# Saxén relations for electrokinetic effects

## 1. Premises and conventions

A pore, or a network of pores, of arbitrary shape runs through a rigid insulating solid. It joins two large reservoirs of electrolyte, "in" and "out". Define

$$\Delta p=p_{\rm in}-p_{\rm out},\qquad \Delta\phi=\phi_{\rm in}-\phi_{\rm out},$$

with $p$ the pressure and $\phi$ the electrostatic potential in the bulk of each reservoir. Fluxes count positive from "in" to "out". Units are SI, and $e>0$ is the elementary charge.

- **P1.** The temperature $T$ is uniform, both reservoirs have the same composition, and the state of the pore is steady.
- **P2.** The fluxes are linear in the thermodynamic forces.
- **P3.** The microscopic dynamics is invariant under time reversal: there is no magnetic field and no rotation.

## 2. Fluxes, forces and reciprocity

Let $J_i$ be the number of particles of species $i$, solvent included, that cross the pore per unit time. Each carries charge $q_i$ and partial molecular volume $v_i$. At fixed temperature and composition $\partial\mu_i/\partial p=v_i$. To first order, the electrochemical potentials of the reservoirs therefore differ by

$$\Delta\tilde\mu_i=v_i\,\Delta p+q_i\,\Delta\phi .$$

Each transferred particle dissipates the free energy $\Delta\tilde\mu_i$, and the steady pore stores none. The entropy production $\dot S$ obeys

$$T\dot S=\sum_i J_i\,\Delta\tilde\mu_i=Q\,\Delta p+I\,\Delta\phi ,\tag{1}$$

where $Q=\sum_i v_iJ_i$ is the volume flow and $I=\sum_i q_iJ_i$ the electric current.

By P2, $J_i=\sum_j M_{ij}\Delta\tilde\mu_j$. The $J_i$ are rates of change of particle numbers, which are even under time reversal, and by (1) the $\Delta\tilde\mu_i/T$ are their conjugate forces. With P3, Onsager's theorem gives $M_{ij}=M_{ji}$. Inserting $\Delta\tilde\mu_j$ and forming $Q$ and $I$,

$$Q=L_{11}\Delta p+L_{12}\Delta\phi,\qquad I=L_{21}\Delta p+L_{22}\Delta\phi ,\tag{2}$$

with cross coefficients

$$L_{12}=\sum_{ij}v_iM_{ij}q_j,\qquad L_{21}=\sum_{ij}q_iM_{ij}v_j .$$

Exchanging the indices $i$ and $j$ in one sum gives

$$L_{12}=L_{21}.\tag{3}$$

The second law, $\dot S\ge0$, requires $L_{11},L_{22}\ge0$. We take the pore open to both flow and current, so both are positive.

## 3. The Saxén relations

Set one flux or one force in (2) to zero.

| Effect | Constraint | Ratio from (2) |
|---|---|---|
| Streaming potential | $I=0$ | $\Delta\phi/\Delta p=-L_{21}/L_{22}$ |
| Electro-osmotic flow | $\Delta p=0$ | $Q/I=L_{12}/L_{22}$ |
| Electro-osmotic pressure | $Q=0$ | $\Delta p/\Delta\phi=-L_{12}/L_{11}$ |
| Streaming current | $\Delta\phi=0$ | $I/Q=L_{21}/L_{11}$ |

By (3) the rows agree in pairs, up to sign:

$$\boxed{\left(\frac{\Delta\phi}{\Delta p}\right)_{I=0}=-\left(\frac{Q}{I}\right)_{\Delta p=0}},\qquad
\boxed{\left(\frac{\Delta p}{\Delta\phi}\right)_{Q=0}=-\left(\frac{I}{Q}\right)_{\Delta\phi=0}}.\tag{4}$$

These are the Saxén relations. They rest on P1–P3 alone, so they hold for any pore geometry and any thickness of the double layer.

## 4. Straight channel: Poisson and Stokes equations

We now calculate the four coefficients without using (3). The model adds three premises.

- **P4.** The liquid is incompressible, with uniform viscosity $\eta$ and permittivity $\varepsilon$. It obeys the Stokes equation and does not slip at the wall.
- **P5.** The ions are ideal point charges $\pm e$, with reservoir number density $n_0$ each. They are carried by the liquid, drift with a common mobility $b$ (speed per field), and diffuse with coefficient $bV_T$, where $V_T=k_BT/e$.
- **P6.** The equilibrium potential $\psi$, measured from the reservoir value, equals a constant $\zeta$ on the wall.

Take a channel along $z$ of length $\ell$, whose cross-section has any shape, area $A$ and perimeter $s$. Treat it as uniform along $z$, with end regions omitted. Put $G=\Delta p/\ell$ and $E=\Delta\phi/\ell$. The total potential is $\psi-Ez$, and $\nabla$ acts in the cross-section.

**Charge.** No ions flow across the channel, so their densities are Boltzmann distributed: $n_\pm=n_0e^{\mp y}$, with $y=\psi/V_T$. Poisson's equation reads

$$\varepsilon\nabla^2\psi=-\rho,\qquad \rho=e(n_+-n_-)=-2en_0\sinh y .\tag{5}$$

**Flow.** The transverse force $-\rho\nabla\psi$ is balanced by the excess pressure $2n_0k_BT(\cosh y-1)$, which does not depend on $z$. The axial velocity $u$ then obeys

$$\eta\nabla^2u=-G-\rho E,\qquad u=0\ \text{on the wall}.$$

Define $w$ by $\nabla^2w=-1$, with $w=0$ on the wall. By (5), the solution is

$$u=\frac{G}{\eta}\,w+\frac{\varepsilon E}{\eta}\,(\psi-\zeta).\tag{6}$$

**Fluxes.** The densities do not vary along $z$, so there is no axial diffusion. The current is convection plus drift:

$$Q=\int u\,dA,\qquad I=\int(\rho u+\sigma E\cosh y)\,dA ,$$

where $\sigma=2en_0b$ is the bulk conductivity. Insert (6) and compare with (2):

$$L_{11}=\frac1{\eta\ell}\int w\,dA,\qquad L_{12}=\frac{\varepsilon}{\eta\ell}\int(\psi-\zeta)\,dA,\qquad L_{21}=\frac1{\eta\ell}\int\rho w\,dA,\tag{7}$$

$$L_{22}=\frac{\sigma}{\ell}\int\cosh y\,dA+\frac{\varepsilon^2}{\eta\ell}\int|\nabla\psi|^2dA .\tag{8}$$

The last term uses $\int\rho(\psi-\zeta)\,dA=\varepsilon\int|\nabla\psi|^2dA$, which follows from (5) by parts.

**Symmetry.** Both $w$ and $\psi-\zeta$ vanish on the wall, so Green's second identity has no boundary term:

$$\int\rho w\,dA=-\varepsilon\int w\,\nabla^2(\psi-\zeta)\,dA=-\varepsilon\int(\psi-\zeta)\nabla^2w\,dA=\varepsilon\int(\psi-\zeta)\,dA .$$

Hence $L_{21}=L_{12}$. The Poisson and Stokes equations reproduce (3), and with it (4), for every cross-section and every value of $\zeta$.

## 5. Thin double layer

- **P7.** The wall is smooth. The Debye length $\lambda=\sqrt{\varepsilon V_T/(2en_0)}$ is much smaller than the pore width and the wall's radii of curvature, at fixed $\zeta$.

To leading order the layer is then planar. With $x$ the distance from the wall and $y_0=\zeta/V_T$, equation (5) becomes $\lambda^2y''=\sinh y$, with $y(0)=y_0$ and $y\to0$ far from the wall. Multiply by $y'$, integrate, and choose the decaying branch:

$$\tfrac12\lambda^2y'^2=\cosh y-1,\qquad \lambda y'=-2\sinh(y/2).$$

The substitution $dx=-\lambda\,dy/[2\sinh(y/2)]$ gives the three integrals needed:

$$\int_0^\infty\psi\,dx=g\zeta\lambda,\qquad g=\frac1{y_0}\int_0^{y_0}\frac{y\,dy}{2\sinh(y/2)},$$

$$\int_0^\infty(\cosh y-1)\,dx=2\lambda\left(\cosh\frac{y_0}2-1\right),$$

$$\int_0^\infty\psi'^2\,dx=\frac{4V_T^2}{\lambda}\left(\cosh\frac{y_0}2-1\right).$$

An area integral confined to the layer equals $s$ times the integral over $x$. To first order in $\lambda s/A$, equations (7) and (8) become

$$L_{12}=-\frac{\varepsilon\zeta A}{\eta\ell}(1-\delta_1),\qquad L_{22}=\frac{\sigma A}{\ell}(1+\delta_2),\tag{9}$$

$$\delta_1=\frac{\lambda s}{A}\,g,\qquad \delta_2=\frac{2\lambda s}{A}\left(\cosh\frac{y_0}2-1\right)(1+m).$$

Here $m=2\varepsilon^2V_T^2/(\eta\sigma\lambda^2)=2\varepsilon V_T/(\eta b)$ is the ratio of the convective current to the excess drift current in the layer.

**Direct check of $L_{21}$.** Within the layer $w\simeq x\,\partial_xw$, with the derivative taken at the wall. The divergence theorem and $\nabla^2w=-1$ give $\oint\partial_xw\,ds=A$. Integration by parts gives

$$\int_0^\infty\rho\,x\,dx=-\varepsilon\int_0^\infty x\,\psi''dx=-\varepsilon\zeta .$$

So $L_{21}=-\varepsilon\zeta A/(\eta\ell)$ at leading order, in agreement with (9).

**Result.** Divide the two coefficients in (9):

$$\left(\frac{\Delta\phi}{\Delta p}\right)_{I=0}=-\left(\frac QI\right)_{\Delta p=0}=\frac{\varepsilon\zeta}{\eta\sigma}\,\frac{1-\delta_1}{1+\delta_2}.\tag{10}$$

As $\lambda s/A\to0$ both $\delta_1$ and $\delta_2$ vanish, and the channel dimensions drop out:

$$\boxed{\left(\frac{\Delta\phi}{\Delta p}\right)_{I=0}=-\left(\frac QI\right)_{\Delta p=0}=\frac{\varepsilon\zeta}{\eta\sigma}}.\tag{11}$$

**Any pore shape.** In this limit (11) extends beyond straight channels. Let $\Delta p=0$, and let $\nabla$ now be three-dimensional.

1. Outside the layer the liquid is neutral, with ion densities $n_0$ and current density $\mathbf j=\sigma\mathbf E$. The field has zero curl and zero divergence. It is tangent to the wall, because the excess current of the layer vanishes in the limit.
2. Apply (6) locally with $G=0$. At the outer edge of the layer $\psi\to0$, so the liquid moves there with velocity $-\varepsilon\zeta\mathbf E/\eta$.
3. Try $\mathbf u=-\varepsilon\zeta\mathbf E/\eta$ throughout the outer region. It meets this boundary condition, is divergence-free, and has $\nabla^2\mathbf u=0$. It therefore solves the Stokes equation at uniform pressure.
4. The ion fluxes $n_0(\mathbf u\pm b\mathbf E)$ are divergence-free and tangent to the wall, consistent with the uniform densities in step 1.

Thus $\mathbf u=-\varepsilon\zeta\,\mathbf j/(\eta\sigma)$ at each point. Integrating over a section of the pore gives $Q/I=-\varepsilon\zeta/(\eta\sigma)$, and (4) supplies the streaming potential. Equation (11) holds under P1–P7.

## 6. Illustration: silica capillary with KCl solution

A silica capillary of bore $2a=$ 50 µm and length 10 cm holds KCl solution of concentration $c=$ 1 mol/m³ (1 mM) at 293 K, so that $n_0=N_Ac$. We represent wall and solution by a model with these assumed parameters:

- relative permittivity $\varepsilon/\varepsilon_0=$ 80;
- viscosity $\eta=$ 0.001 Pa s;
- mobility of both ions $b=$ 7 × 10⁻⁸ m²/(V s);
- wall potential $\zeta=$ −50 mV.

All results below belong to this model.

For a circle, $A=\pi a^2$, $s/A=2/a$ and $w=(a^2-r^2)/4$, with $r$ the distance from the axis. Equation (7) gives $L_{11}=\pi a^4/(8\eta\ell)$, and (9) gives the other coefficients.

| Quantity | Value |
|---|---|
| $\lambda$ | 9.63 nm |
| $a/\lambda$ | 2600 |
| $\sigma$ | 0.0135 S/m |
| $y_0$ | −1.98 |
| $g$ | 0.949 |
| $m$ | 0.511 |
| $\delta_1$ | 7.31 × 10⁻⁴ |
| $\delta_2$ | 0.00124 |
| $L_{11}$ | 1.53 × 10⁻¹⁵ m³/(Pa s) |
| $L_{12}=L_{21}$ | 6.95 × 10⁻¹⁶ m³/(V s), equivalently A/Pa |
| $L_{22}$ | 2.66 × 10⁻¹⁰ S |

The ratio $a/\lambda$ is large, as P7 requires. The limit (11) gives $\varepsilon\zeta/(\eta\sigma)=$ −2.622 mV/kPa. Equation (10) gives −2.617 mV/kPa, smaller in magnitude by 0.20 %.

Equation (10) is compared with the limit (11) in the figure, which shows their ratio $(1-\delta_1)/(1+\delta_2)$ against the bore for the same solution and temperature, at $\zeta=$ −25, −50 and −100 mV. The ratio approaches 1 in wide capillaries and falls as the bore narrows, because $\delta_1$ and $\delta_2$ both scale as $\lambda/a$. It falls further at larger $|\zeta|$, where the layer carries more excess current; since (9) holds only to first order in $\lambda/a$, the curves are least accurate at the narrow end.

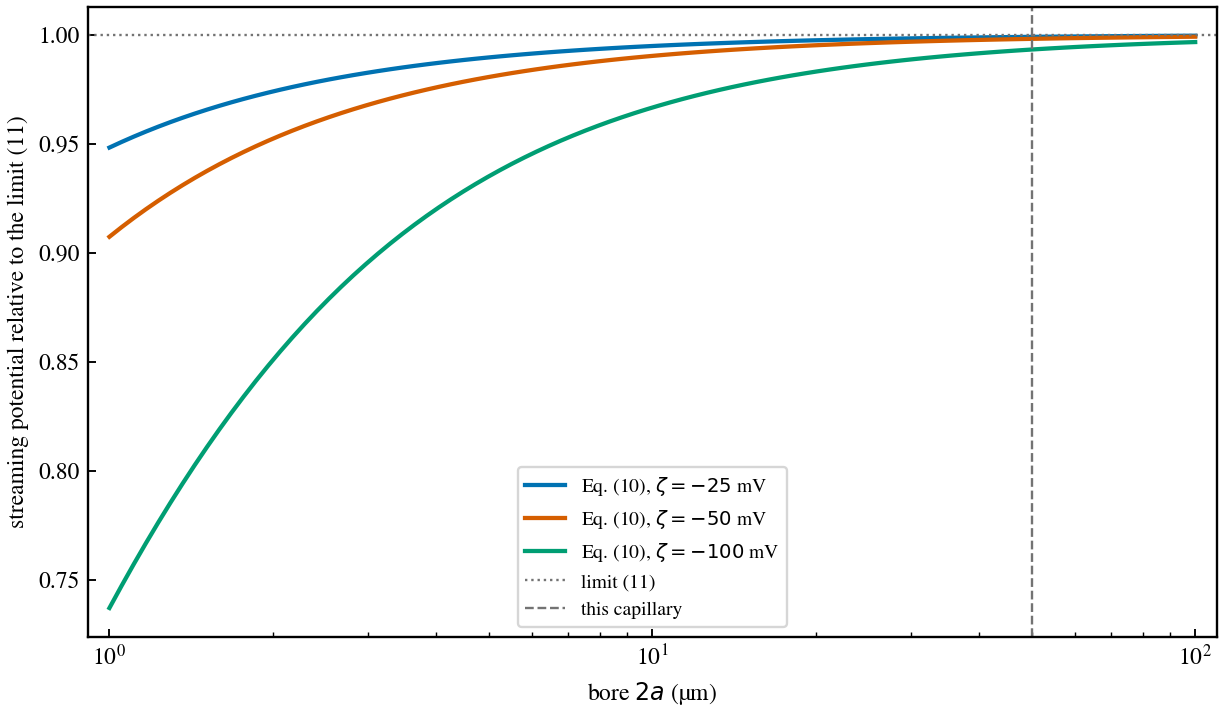

**Pressure drive.** With $\Delta p=$ 10 kPa and $I=0$, the streaming potential is $\Delta\phi=$ −26.2 mV. The outlet is positive: the flow carries the positive charge of the layer downstream until the conduction current cancels the streaming current.

**Current drive.** With $\Delta p=0$ and $I=$ 10 nA, the voltage is $\Delta\phi=$ 37.7 V. The liquid flows along the current at $Q=$ 2.62 × 10⁻¹⁴ m³/s.

Since 1 V/Pa equals 1 m³/C, the two ratios compare directly. The pressure drive gives $\Delta\phi/\Delta p=$ −2.62 × 10⁻⁶ V/Pa and the current drive gives $Q/I=$ 2.62 × 10⁻⁶ m³/C: equal in magnitude and opposite in sign, as (4) requires.